\section*{Charge-mode velocity and characteristic impedance of a nanotube line}

A metallic carbon nanotube above a gate carries a charge wave with velocity $v$ and characteristic impedance $Z$. With $C_E$ the electrostatic capacitance per length to the gate and $v_F$ the Fermi velocity, the result to be derived is
\begin{equation}
v=\frac{v_F}{g},\qquad Z=\frac{h}{8e^2g},\qquad g=\left(1+\frac{C_Q}{C_E}\right)^{-1/2},\qquad C_Q=\frac{8e^2}{hv_F}.
\label{eq:goal}
\end{equation}
Here $C_Q$ is the quantum capacitance per length of all conducting channels together. Cover the text below each question marked \textbf{Predict}, write down your answer, and then read on.

\subsection*{1. Premises and conventions}

The elementary charge $e$ is positive, so an electron carries $-e$. The current $I$ is positive when positive charge moves towards $+x$, along the tube. The derivation uses five premises.

\begin{enumerate}
\item Two valleys and two spin directions give four channels. Each channel has one right-moving branch with energy $E=\hbar v_Fk$ and one left-moving branch with $E=-\hbar v_Fk$. The linear form holds for all states whose occupation changes.
\item There is no scattering and no transfer of electrons between branches.
\item Electrons interact through the mean electrostatic potential $\phi(x,t)$ of the total charge, and the occupations follow semiclassical dynamics.
\item The charge varies slowly along $x$ compared with the distance from tube to gate. The potential relative to the grounded gate is then local, $\phi=\rho/C_E$, where $\rho$ is the charge per length.
\item Magnetic inductance is left out, so the electric field along the tube is $-\partial\phi/\partial x$.
\end{enumerate}

The reference state is a uniform, neutral tube in equilibrium with $\phi=0$. All densities below are deviations from it.

\subsection*{2. One branch under a force}

Let $f(x,k,t)$ be the occupation of a right-moving branch. Its states move at $v_F$ whatever their $k$, and a force $F$ changes $k$ at the rate $F/\hbar$. Conservation of occupation along these paths gives
\begin{equation}
\frac{\partial f}{\partial t}+v_F\frac{\partial f}{\partial x}+\frac{F}{\hbar}\frac{\partial f}{\partial k}=0 .
\label{eq:liouville}
\end{equation}
The electron density of the branch is $n_R=\int (f-f_0)\,dk/2\pi$, with $f_0$ the reference occupation.

\textbf{Predict:} integrate (\ref{eq:liouville}) over $k$. What does the force term become, and does it depend on temperature?

The integral of $\partial f/\partial k$ is the difference of $f$ between the two ends of the branch. The right-moving branch is empty at large positive $k$ and full at large negative $k$, so this difference is $0-1=-1$. Its value doesn't depend on how the occupation falls in between, and temperature drops out. With $2\pi\hbar=h$,
\begin{equation}
\frac{\partial n_R}{\partial t}+v_F\frac{\partial n_R}{\partial x}=\frac{F}{h}.
\label{eq:right}
\end{equation}
On the left-moving branch the velocity is $-v_F$, and the full end lies at large positive $k$. Both signs change:
\begin{equation}
\frac{\partial n_L}{\partial t}-v_F\frac{\partial n_L}{\partial x}=-\frac{F}{h}.
\label{eq:left}
\end{equation}
A force towards $+x$ thus fills the right-moving branch and empties the left-moving one at equal rates.

\subsection*{3. From eight branches to charge and current}

Number the channels $j=1,\dots,4$. The charge per length and the current are
\begin{equation}
\rho=-e\sum_{j=1}^{4}(n_{Rj}+n_{Lj}),\qquad
I=-ev_F\sum_{j=1}^{4}(n_{Rj}-n_{Lj}).
\label{eq:rhoI}
\end{equation}

\textbf{Predict:} add (\ref{eq:right}) and (\ref{eq:left}), then sum over channels. Which law must appear?

The forces cancel in the sum. Multiplication by $-e$ gives conservation of charge,
\begin{equation}
\frac{\partial\rho}{\partial t}+\frac{\partial I}{\partial x}=0 .
\label{eq:cont}
\end{equation}

Now subtract (\ref{eq:left}) from (\ref{eq:right}). In each channel,
\begin{equation}
\frac{\partial}{\partial t}(n_R-n_L)+v_F\frac{\partial}{\partial x}(n_R+n_L)=\frac{2F}{h}.
\end{equation}
The force on an electron is $F=(-e)(-\partial\phi/\partial x)=e\,\partial\phi/\partial x$. Multiply by $-ev_F$ and sum over the four channels:
\begin{equation}
\frac{\partial I}{\partial t}+v_F^2\frac{\partial\rho}{\partial x}
=-\frac{8e^2v_F}{h}\frac{\partial\phi}{\partial x}.
\label{eq:accel}
\end{equation}
The factor 8 is the number of branches: four channels with two directions each.

\subsection*{4. Kinetic inductance and quantum capacitance}

\textbf{Predict:} rearrange (\ref{eq:accel}) into the form ``inductance per length times $\partial I/\partial t$ equals minus a voltage gradient''. Which voltage stands under the gradient?

Divide by $8e^2v_F/h$ and move the density term to the right:
\begin{equation}
L_K\frac{\partial I}{\partial t}=-\frac{\partial V}{\partial x},\qquad
L_K=\frac{h}{8e^2v_F},\qquad
V=\phi+\frac{\rho}{C_Q},\qquad C_Q=\frac{8e^2}{hv_F}.
\label{eq:tel1}
\end{equation}
The voltage $V$ contains the electrostatic potential and a second part, proportional to the charge.

To identify the second part, note that a force shifts all states at one position by the same amount in $k$, while all of them travel at the same speed. A branch that starts with a Fermi distribution therefore keeps that shape, with its chemical potential moved by some $\delta\mu$. A branch has $1/(hv_F)$ states per energy and length. Shifting a Fermi distribution by $\delta\mu$ changes its energy integral by $\delta\mu$ at any temperature, so $n=\delta\mu/(hv_F)$. The mean shift over the eight branches is
\begin{equation}
\overline{\delta\mu}=\frac{hv_F}{8}\sum_{j=1}^{4}(n_{Rj}+n_{Lj})=-\frac{hv_F}{8e}\,\rho=-\frac{e\rho}{C_Q}.
\end{equation}
Hence $-e\phi+\overline{\delta\mu}=-eV$. The voltage $V$ is the mean electrochemical potential of the electrons, measured from the reference state and divided by $-e$. This is the voltage convention for $Z$.

The names of $L_K$ and $C_Q$ follow from the band energy. Filling a branch to density $n$ raises the chemical potential in proportion to $n$, so the energy per length, counted from the reference chemical potential, is $hv_Fn^2/2$. If all four channels share the same $n_R$ and $n_L$, the eight branches together hold
\begin{equation}
4\cdot\frac{hv_F}{2}\left(n_R^2+n_L^2\right)=\frac{\rho^2}{2C_Q}+\frac{L_KI^2}{2}.
\label{eq:energy}
\end{equation}
To verify this, insert $\rho=-4e(n_R+n_L)$ and $I=-4ev_F(n_R-n_L)$: the cross terms $n_Rn_L$ cancel. The band energy thus splits into a capacitive part and an inductive part.

\subsection*{5. The two capacitances in series}

Premise 4 gives $\phi=\rho/C_E$.

\textbf{Predict:} do $C_E$ and $C_Q$ combine in series or in parallel?

The same charge $\rho$ produces both parts of $V$, and the parts add. This is a series connection:
\begin{equation}
V=\rho\left(\frac1{C_E}+\frac1{C_Q}\right)=\frac{\rho}{C},\qquad
C=\frac{C_EC_Q}{C_E+C_Q}.
\label{eq:series}
\end{equation}
Inserting $\rho=CV$ into (\ref{eq:cont}) completes the pair of line equations:
\begin{equation}
\frac{\partial V}{\partial x}=-L_K\frac{\partial I}{\partial t},\qquad
\frac{\partial I}{\partial x}=-C\frac{\partial V}{\partial t}.
\label{eq:tel}
\end{equation}

\subsection*{6. Velocity}

Differentiate the first equation of (\ref{eq:tel}) with respect to $x$ and use the second to remove $I$:
\begin{equation}
\frac{\partial^2V}{\partial x^2}=L_KC\,\frac{\partial^2V}{\partial t^2},\qquad v=\frac{1}{\sqrt{L_KC}}.
\end{equation}

\textbf{Predict:} what is the product $L_KC_Q$? Use it to write $v$ without $h$ or $e$ outside the capacitance ratio.

From (\ref{eq:tel1}), $L_KC_Q=1/v_F^2$. Therefore
\begin{equation}
v^2=\frac1{L_K}\left(\frac1{C_Q}+\frac1{C_E}\right)
=\frac{1}{L_KC_Q}\left(1+\frac{C_Q}{C_E}\right)
=v_F^2\left(1+\frac{C_Q}{C_E}\right)=\frac{v_F^2}{g^2}.
\end{equation}
Since $C_Q/C_E$ is positive, $g<1$ and the charge wave outruns the Fermi velocity. The electrostatic restoring force adds to the one that the band energy supplies. In the limit $C_E\to\infty$ the potential $\phi$ vanishes, $g\to1$ and $v\to v_F$.

\subsection*{7. Impedance}

Take a wave that travels towards $+x$, so that every quantity depends on $x-vt$.

\textbf{Predict:} express the current through the charge density, and from it find $V/I$.

For such a wave $\partial\rho/\partial t=-v\,\partial\rho/\partial x$, and (\ref{eq:cont}) gives $\partial I/\partial x=v\,\partial\rho/\partial x$. Both quantities vanish ahead of the pulse, so $I=v\rho$. With $V=\rho/C$,
\begin{equation}
Z=\frac VI=\frac1{Cv}=\sqrt{\frac{L_K}{C}}=L_Kv=\frac{h}{8e^2v_F}\,\frac{v_F}{g}=\frac{h}{8e^2g}.
\end{equation}
A wave towards $-x$ has $I=-v\rho$ and hence $V/I=-Z$. Both parts of (\ref{eq:goal}) are now derived.

The choice of voltage affects the impedance. With the electrostatic potential in place of $V$, the ratio is
\begin{equation}
\frac{\phi}{I}=\frac{C}{C_E}\,Z=\frac{C_Q}{C_E+C_Q}\,Z=(1-g^2)\,Z .
\label{eq:zphi}
\end{equation}
The power carried by the wave goes with $V$. Equations (\ref{eq:tel}) give
\begin{equation}
\frac{\partial}{\partial t}\left(\frac{L_KI^2}{2}+\frac{CV^2}{2}\right)=-\frac{\partial (VI)}{\partial x},
\end{equation}
so $VI$ is the energy flow that belongs to the sum of band energy and electrostatic energy.

\subsection*{8. The other modes}

\textbf{Predict:} eight branches give eight modes. How many of them travel at $v_F/g$?

Take the difference of (\ref{eq:right}) for two channels. The force is common to both and cancels, so $n_{R1}-n_{R2}$ moves at $v_F$. Four right-moving branches have three independent differences, and so have the four left-moving ones. These six modes carry no total charge. The remaining two are the charge waves, one in each direction, with speed $v_F/g$.

\subsection*{9. Electrostatic capacitance of a tube over a gate}

The illustration needs $C_E$. Model the tube as a conducting cylinder of radius $r$ whose axis lies at height $d$ above a flat gate. Let a uniform dielectric of permittivity $\varepsilon_r\varepsilon_0$ fill the space above the gate and around the tube.

\textbf{Predict:} which pair of line charges makes both the gate plane and a cylinder equipotentials?

Place a line charge $\lambda$ at height $a$ and its image $-\lambda$ at height $-a$. At distances $r_1$ and $r_2$ from them the potential is
\begin{equation}
\phi=\frac{\lambda}{2\pi\varepsilon_r\varepsilon_0}\ln\frac{r_2}{r_1},
\end{equation}
which vanishes on the gate, where $r_1=r_2$. Choose $a^2=d^2-r^2$. A point on the cylinder at angle $\theta$ from the upward direction has height $d+r\cos\theta$ and sideways distance $r\sin\theta$. Expanding the squares and replacing $r^2+a^2$ by $d^2$ gives
\begin{equation}
\frac{r_2^2}{r_1^2}=\frac{2(d+a)(d+r\cos\theta)}{2(d-a)(d+r\cos\theta)}=\frac{d+a}{d-a}=\left(\frac{d+a}{r}\right)^2 .
\end{equation}
The angle has dropped out, so the cylinder is an equipotential. By Gauss's law its charge per length is $\lambda$. Since $\ln[(d+a)/r]=\mathrm{arcosh}(d/r)$,
\begin{equation}
C_E=\frac{\lambda}{\phi}=\frac{2\pi\varepsilon_r\varepsilon_0}{\mathrm{arcosh}(d/r)} .
\label{eq:CE}
\end{equation}

\subsection*{10. Illustration: a tube 5 nm from a gate through HfO$_2$}

The oxide between the tube surface and the gate is 5 nm thick. The model takes an assumed relative permittivity of 20 for the HfO$_2$, which also surrounds the tube, an assumed tube radius of 1 nm and an assumed Fermi velocity of 8 × 10⁵ m/s. The numbers below belong to this model.

The axis height is the sum of gap and radius, $d=$ 6.0 nm. Equations (\ref{eq:CE}) and (\ref{eq:tel1}) give

\begin{center}
\begin{tabular}{ll}
$C_E$ & 4.49 × 10⁻¹⁰ F/m\\
$C_Q$ & 3.87 × 10⁻¹⁰ F/m\\
$L_K$ & 0.00403 H/m
\end{tabular}
\end{center}

\textbf{Predict:} from the two capacitances, is $g$ closer to 1 or to 0?

The ratio $C_Q/C_E$ is 0.863, and so $g=$ 0.733, which is closer to 1. The charge wave has
\begin{center}
\begin{tabular}{ll}
velocity $v=v_F/g$ & 1.09 × 10⁶ m/s\\
impedance $Z=h/(8e^2g)$ & 4400 $\Omega$
\end{tabular}
\end{center}
The value of $h/(8e^2)$, which $Z$ approaches for $g\to1$, is 3230 $\Omega$. The electrostatic ratio $\phi/I$ from (\ref{eq:zphi}) is 2040 $\Omega$.

Both voltage-to-current ratios rise as the gate moves away from the tube, with $Z$ always above $h/(8e^2)$ and $\phi/I$ always below $Z$. They are plotted against the oxide gap for a fixed relative permittivity of 20, a tube radius of 1 nm and a Fermi velocity of 8 × 10⁵ m/s.

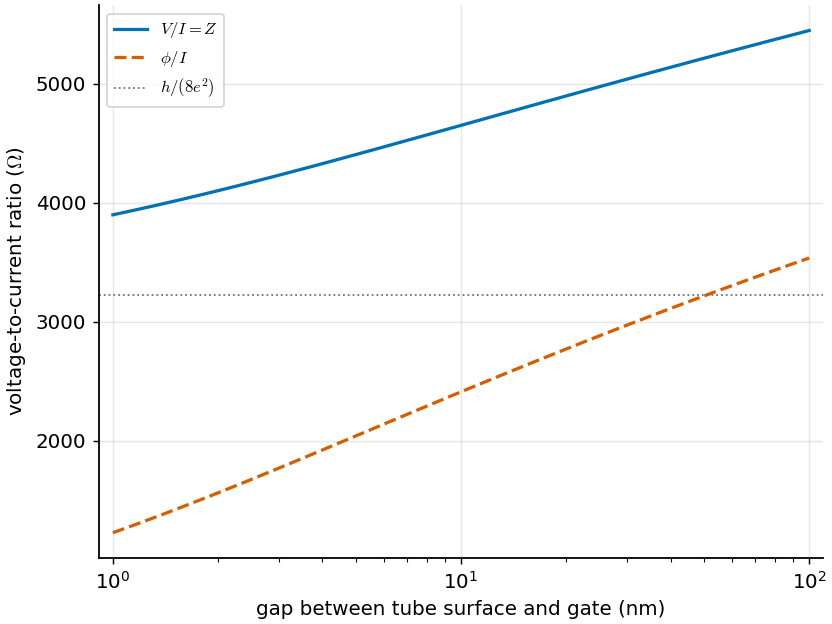

Premise 4 can be checked for a wave of length 10000 nm, which has the frequency $v$ divided by wavelength, 1.09 × 10¹¹ Hz. The product of its wave number and the axis height is 0.00377, below 1/100, so the charge varies slowly on the scale of $d$. Along a tube of length 1000 nm the charge wave takes 9.16 × 10⁻¹³ s, compared with 1.25 × 10⁻¹² s for a mode that travels at $v_F$.